## The Mehler expansion and the spectrum of the harmonic oscillator

The kernel of the harmonic oscillator is a Gaussian path integral and can be evaluated without knowing any eigenfunction. Expanded in powers of a single variable, it yields the energy levels, the eigenfunctions and the thermal density matrix.

### Premises and conventions

A particle of mass $m$ moves on the whole real line with the Hamiltonian

$$\hat H=\frac{\hat p^2}{2m}+\frac12 m\omega^2\hat x^2,\qquad \omega>0,$$

a self-adjoint, non-negative operator on the square-integrable functions. We define the kernel

$$K(x_b,x_a;\tau)=\langle x_b|e^{-\tau\hat H/\hbar}|x_a\rangle$$

and first take $\tau$ real and positive. Propagation over a real time $t$ will correspond to $\tau\to it$, and equilibrium at temperature $T$ to $\tau=\beta\hbar$ with $\beta=1/k_BT$. Energies are measured from the minimum of the potential.

The path integral is defined by time slicing, on the basis of the Trotter product formula for the two non-negative terms of $\hat H$. With $\epsilon=\tau/N$, $x_0=x_a$ and $x_N=x_b$, the kernel is the limit for $N\to\infty$ of

$$K_N=\left(\frac{m}{2\pi\hbar\epsilon}\right)^{N/2}\int dx_1\cdots dx_{N-1}\,e^{-S_N/\hbar},\tag{1}$$

$$S_N=\sum_{j=0}^{N-1}\left[\frac{m(x_{j+1}-x_j)^2}{2\epsilon}+\frac{\epsilon m\omega^2}{4}\left(x_j^2+x_{j+1}^2\right)\right].$$

### The Gaussian path integral

Define $\theta>0$ by $\cosh\theta=1+\omega^2\epsilon^2/2$, or equivalently $\sinh(\theta/2)=\omega\epsilon/2$. The action becomes

$$S_N=\frac{m}{2\epsilon}\sum_{j=0}^{N-1}\left[(x_j^2+x_{j+1}^2)\cosh\theta-2x_jx_{j+1}\right].$$

It is stationary when $2x_j\cosh\theta-x_{j-1}-x_{j+1}=0$ at each interior point. The solution with the prescribed ends is

$$\bar x_j=\frac{x_a\sinh[(N-j)\theta]+x_b\sinh j\theta}{\sinh N\theta}.$$

The sum in $S_N$ can be regrouped into two end terms and the interior terms $x_j(2x_j\cosh\theta-x_{j-1}-x_{j+1})$. The interior terms vanish on the stationary path, which leaves

$$\bar S_N=\frac{m}{2\epsilon}\left[x_a(x_a\cosh\theta-\bar x_1)+x_b(x_b\cosh\theta-\bar x_{N-1})\right]=\frac{m\sinh\theta}{2\epsilon\sinh N\theta}\left[(x_a^2+x_b^2)\cosh N\theta-2x_ax_b\right].$$

Now write $x_j=\bar x_j+y_j$ with $y_0=y_N=0$. The term linear in $y$ vanishes by stationarity, and since the action is quadratic,

$$S_N=\bar S_N+\frac{m}{2\epsilon}\,y^{\mathsf T}My.$$

Here $M$ is the tridiagonal matrix of order $N-1$ with $2\cosh\theta$ on the diagonal and $-1$ beside it. It is symmetric and strictly diagonally dominant with a positive diagonal, hence positive definite. The integral over $y$ therefore equals $(2\pi\hbar\epsilon/m)^{(N-1)/2}(\det M)^{-1/2}$.

Let $D_k$ be the determinant of such a matrix of order $k$. Expansion along the last row gives $D_k=2\cosh\theta\,D_{k-1}-D_{k-2}$, with $D_0=1$ and $D_1=2\cosh\theta$. The solution is $D_k=\sinh[(k+1)\theta]/\sinh\theta$, so the fluctuation determinant is $\det M=\sinh N\theta/\sinh\theta$, and (1) becomes

$$K_N=\left(\frac{m\sinh\theta}{2\pi\hbar\epsilon\sinh N\theta}\right)^{1/2}e^{-\bar S_N/\hbar}.$$

As $N\to\infty$ at fixed $\tau$, we have $N\theta\to\omega\tau$ and $\sinh\theta/\epsilon\to\omega$. In terms of the oscillator length $\ell=\sqrt{\hbar/m\omega}$ and the scaled end points $u=x_a/\ell$, $v=x_b/\ell$, the limit is

$$K=\frac{1}{\ell\sqrt{2\pi\sinh\omega\tau}}\exp\left[-\frac{(u^2+v^2)\cosh\omega\tau-2uv}{2\sinh\omega\tau}\right].\tag{2}$$

### The expansion variable

Set $z=e^{-\omega\tau}$, with the convention that $z^{1/2}$ means $e^{-\omega\tau/2}$. Then $\sinh\omega\tau=(1-z^2)/2z$ and $\cosh\omega\tau=(1+z^2)/2z$. The coefficient of $-(u^2+v^2)$ in the exponent of (2) splits as

$$\frac{1+z^2}{2(1-z^2)}=\frac12+\frac{z^2}{1-z^2},$$

so that

$$K=\frac{z^{1/2}}{\ell\sqrt\pi}\,e^{-(u^2+v^2)/2}\,G(u,v;z),\qquad G=\frac{1}{\sqrt{1-z^2}}\exp\left[\frac{2zuv-z^2(u^2+v^2)}{1-z^2}\right].\tag{3}$$

For complex $z$ with $|z|<1$, the quantity $1-z^2$ has a positive real part. With the principal square root, $G$ is analytic in this disc and has a power series in $z$ there.

### Mehler's formula

The Hermite polynomials are defined by

$$H_n(u)=(-1)^ne^{u^2}\frac{d^n}{du^n}e^{-u^2},\tag{4}$$

so that $H_n$ has degree $n$ and leading coefficient $2^n$. Insert the Fourier integral $e^{-u^2}=\pi^{-1/2}\int e^{-s^2+2isu}\,ds$ and differentiate under the integral sign:

$$H_n(u)=\frac{e^{u^2}}{\sqrt\pi}\int_{-\infty}^{\infty}(-2is)^n\,e^{-s^2+2isu}\,ds.$$

Use this representation for both $H_n(u)$ and $H_n(v)$, with integration variables $s$ and $r$. In the sum of $z^nH_n(u)H_n(v)/(2^nn!)$ the factors that depend on $n$ combine to $(-2zsr)^n/n!$, whose sum is an exponential:

$$\sum_{n=0}^\infty\frac{z^nH_n(u)H_n(v)}{2^nn!}=\frac{e^{u^2+v^2}}{\pi}\iint ds\,dr\;e^{-s^2-r^2-2zsr+2isu+2irv}.$$

Because $2|sr|\le s^2+r^2$, the partial sums under the integral are bounded in modulus by $e^{-(1-|z|)(s^2+r^2)}$. For $|z|<1$ this bound is integrable, and dominated convergence justifies the exchange of sum and integral.

The integral over $s$ gives $\sqrt\pi\,e^{(iu-zr)^2}$. Its factor $e^{-u^2}$ cancels $e^{u^2}$, and what remains is

$$\frac{e^{v^2}}{\sqrt\pi}\int_{-\infty}^{\infty} dr\;e^{-(1-z^2)r^2+2ir(v-zu)}=\frac{1}{\sqrt{1-z^2}}\exp\left[v^2-\frac{(v-zu)^2}{1-z^2}\right].$$

Over the common denominator $1-z^2$ the exponent has the numerator $2zuv-z^2(u^2+v^2)$, which is that of (3). This proves Mehler's formula,

$$G(u,v;z)=\sum_{n=0}^\infty\frac{H_n(u)H_n(v)}{2^nn!}\,z^n,\qquad |z|<1.\tag{5}$$

### Levels and eigenfunctions

Substituting (5) in (3) and sharing the prefactor equally between the two end points gives

$$K(x_b,x_a;\tau)=\sum_{n=0}^\infty\psi_n(x_b)\,\psi_n(x_a)\,z^{\,n+1/2},\tag{6}$$

with the real Hermite functions

$$\psi_n(x)=\frac{H_n(x/\ell)\,e^{-x^2/2\ell^2}}{\sqrt{2^nn!\,\sqrt\pi\,\ell}}.\tag{7}$$

To identify (6) as the spectral decomposition, we show that the $\psi_n$ are orthonormal, that they are eigenfunctions of $\hat H$, and that they are complete.

**Orthonormality.** For $k\le n$, insert (4) for $H_n$ and integrate by parts $n$ times. The Gaussian removes the boundary terms, and

$$\int_{-\infty}^\infty H_kH_n\,e^{-u^2}du=\int_{-\infty}^\infty\frac{d^nH_k}{du^n}\,e^{-u^2}du=2^nn!\sqrt\pi\,\delta_{kn}.$$

Hence $\int\psi_k\psi_n\,dx=\delta_{kn}$.

**Eigenvalues.** The products $\psi_n(x_b)\psi_n(x_a)$ are then orthonormal in the plane, and $\sum_n|z|^{2n+1}$ is finite. The series (6) thus converges in the mean square and may be integrated term by term against a square-integrable function. Acting on $\psi_n$, it gives

$$e^{-\tau\hat H/\hbar}\psi_n=e^{-\omega\tau(n+1/2)}\psi_n$$

for every $\tau>0$. The derivative at $\tau\to0^+$ yields $\hat H\psi_n=E_n\psi_n$, with

$$E_n=\hbar\omega\left(n+\tfrac12\right),\qquad n=0,1,2,\dots\tag{8}$$

The spacing $\hbar\omega$ comes from the integer powers of $z$ in $G$. The zero-point energy comes from the factor $z^{1/2}$, which originates in the fluctuation determinant.

**Completeness.** If $f$ is orthogonal to every $\psi_n$, then (6) gives $e^{-\tau\hat H/\hbar}f=0$ for all $\tau>0$. This vector tends to $f$ as $\tau\to0^+$, so $f=0$. The $\psi_n$ are therefore a basis, (8) is the whole spectrum, and each level is nondegenerate.

### Real time

By the spectral theorem, (6) is also the kernel for complex $\tau$ with positive real part. There $|z|<1$, so (5) sums it to (3). Put $\tau=\eta+it$ and let $\eta\to0^+$. Then $z\to e^{-i\omega t}$, and the real-time propagator is

$$K(x_b,x_a;it)=\lim_{\eta\to0^+}\sum_{n=0}^\infty\psi_n(x_b)\,\psi_n(x_a)\,e^{-(n+1/2)\omega(\eta+it)}.$$

For $\sin\omega t\ne0$ the limit can be taken in (3). Write $\omega t=q\pi+\varphi$ with integer $q$ and $0<\varphi<\pi$. Then $1-z^2=2\sin\varphi\;e^{i(\pi/2-\varphi)}$, with an argument between $-\pi/2$ and $\pi/2$, while $z^{1/2}=e^{-i(q\pi+\varphi)/2}$. The angle $\varphi$ cancels from the phase of $z^{1/2}/\sqrt{1-z^2}$, and

$$K(x_b,x_a;it)=\frac{e^{-i\pi/4-iq\pi/2}}{\ell\sqrt{2\pi|\sin\omega t|}}\exp\left[i\,\frac{(u^2+v^2)\cos\omega t-2uv}{2\sin\omega t}\right].$$

The prefactor thus acquires a phase $-\pi/2$ in each half period.

### Thermal equilibrium

In the canonical ensemble the density operator is $\hat\rho=e^{-\beta\hat H}/Z$, with $Z=\operatorname{Tr}e^{-\beta\hat H}$. Put $\tau=\beta\hbar$ and $\lambda=\beta\hbar\omega$, so that $z=e^{-\lambda}$. The trace of (6) is a geometric series:

$$Z=\sum_{n=0}^\infty z^{\,n+1/2}=\frac{z^{1/2}}{1-z}=\frac{1}{2\sinh(\beta\hbar\omega/2)}.\tag{9}$$

The level populations and the mean energy follow:

$$p_n=\frac{z^{\,n+1/2}}{Z}=(1-e^{-\lambda})\,e^{-n\lambda},\qquad U=-\frac{\partial\ln Z}{\partial\beta}=\frac{\hbar\omega}{2}\coth\frac\lambda2.\tag{10}$$

For the distribution of position, set $u=v=x/\ell$ in (2) and use $(\cosh\lambda-1)/\sinh\lambda=\tanh(\lambda/2)$:

$$K(x,x;\beta\hbar)=\frac{1}{\ell\sqrt{2\pi\sinh\lambda}}\exp\left[-\frac{x^2}{\ell^2}\tanh\frac\lambda2\right].$$

Its integral over $x$ is $[2\sinh\lambda\,\tanh(\lambda/2)]^{-1/2}=1/[2\sinh(\lambda/2)]$, in agreement with (9). Division by $Z$ gives the normalized density

$$\rho(x,x)=\sum_{n=0}^\infty p_n\psi_n(x)^2=\sqrt{\frac{m\omega}{\pi\hbar}\tanh\frac{\beta\hbar\omega}{2}}\;\exp\left[-\frac{m\omega}{\hbar}\tanh\left(\frac{\beta\hbar\omega}{2}\right)x^2\right].\tag{11}$$

The thermal mixture of squared Hermite functions is therefore a Gaussian at every temperature, with variance

$$\sigma^2=\langle x^2\rangle=\frac{\ell^2}{2}\coth\frac\lambda2=\frac{U}{m\omega^2}.\tag{12}$$

For $\lambda\to\infty$ this tends to the ground-state value $\sigma_0^2=\ell^2/2$. The classical Boltzmann weight $e^{-\beta m\omega^2x^2/2}$ has the variance $\sigma_{\rm cl}^2=k_BT/m\omega^2=\ell^2/\lambda$, so that $\sigma^2/\sigma_{\rm cl}^2=(\lambda/2)\coth(\lambda/2)$. This ratio tends to 1 as $\lambda\to0$. It exceeds 1 for all $\lambda>0$, because $\tanh(\lambda/2)<\lambda/2$.

### Numerical illustration: a model of the Cl₂ vibration

Model the stretching vibration of the process gas Cl₂ as a single harmonic coordinate $x$, the displacement of the bond length from equilibrium, without rotation. We take an assumed wavenumber $\tilde\nu$ of 560 cm⁻¹, and the results below are those of this model. Each atom is given a mass of 35 amu, so $m$ is the reduced mass, 17.5 amu.

With $\omega=2\pi c\tilde\nu$, the level spacing is $\hbar\omega$ = 69.4 meV, corresponding to $\hbar\omega/k_B$ = 806 K. The zero-point energy is 34.7 meV. The oscillator length is $\ell$ = 0.0587 Å, and the ground-state width is $\sigma_0$ = 0.0415 Å. Equations (9), (10) and (12) give the following values.

| Quantity | 300 K | 1000 K |
|---|---|---|
| $\lambda=\beta\hbar\omega$ | 2.69 | 0.806 |
| $z=e^{-\lambda}$ | 0.0682 | 0.447 |
| $Z$ | 0.280 | 1.21 |
| $p_0$ | 0.932 | 0.553 |
| $p_1$ | 0.0635 | 0.247 |
| $U$ (meV) | 39.8 | 90.8 |
| $\sigma$ (Å) | 0.0444 | 0.0671 |
| $\sigma_{\rm cl}$ (Å) | 0.0358 | 0.0653 |

Since $1-p_0=z$, the expansion variable is itself the probability that the vibration is excited. At 300 K this probability is 6.8%, and the width $\sigma$ lies 7.1% above the ground-state width and 24% above the classical width. At 1000 K the probability is 45%, and $\sigma$ lies 62% above the ground-state width and 2.6% above the classical width. The width of the distribution (11) is thus closer to the ground-state value at the lower temperature and closer to the classical value at the higher one.

The plot below shows the width $\sigma$ from (12) against temperature for $\tilde\nu$ = 560 cm⁻¹ and $m$ = 17.5 amu: it levels off at $\sigma_0$ on cooling and approaches $\sigma_{\rm cl}\propto\sqrt T$ from above on heating. The two limiting widths cross at $k_BT=\hbar\omega/2$, or 403 K, where $\sigma$ exceeds both by 15%.

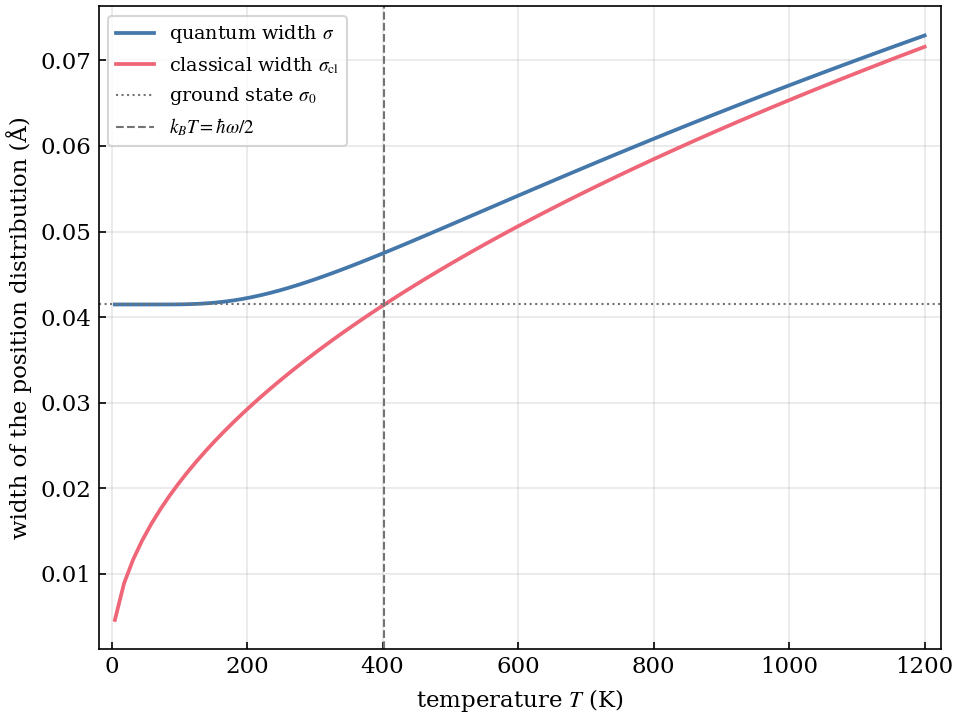

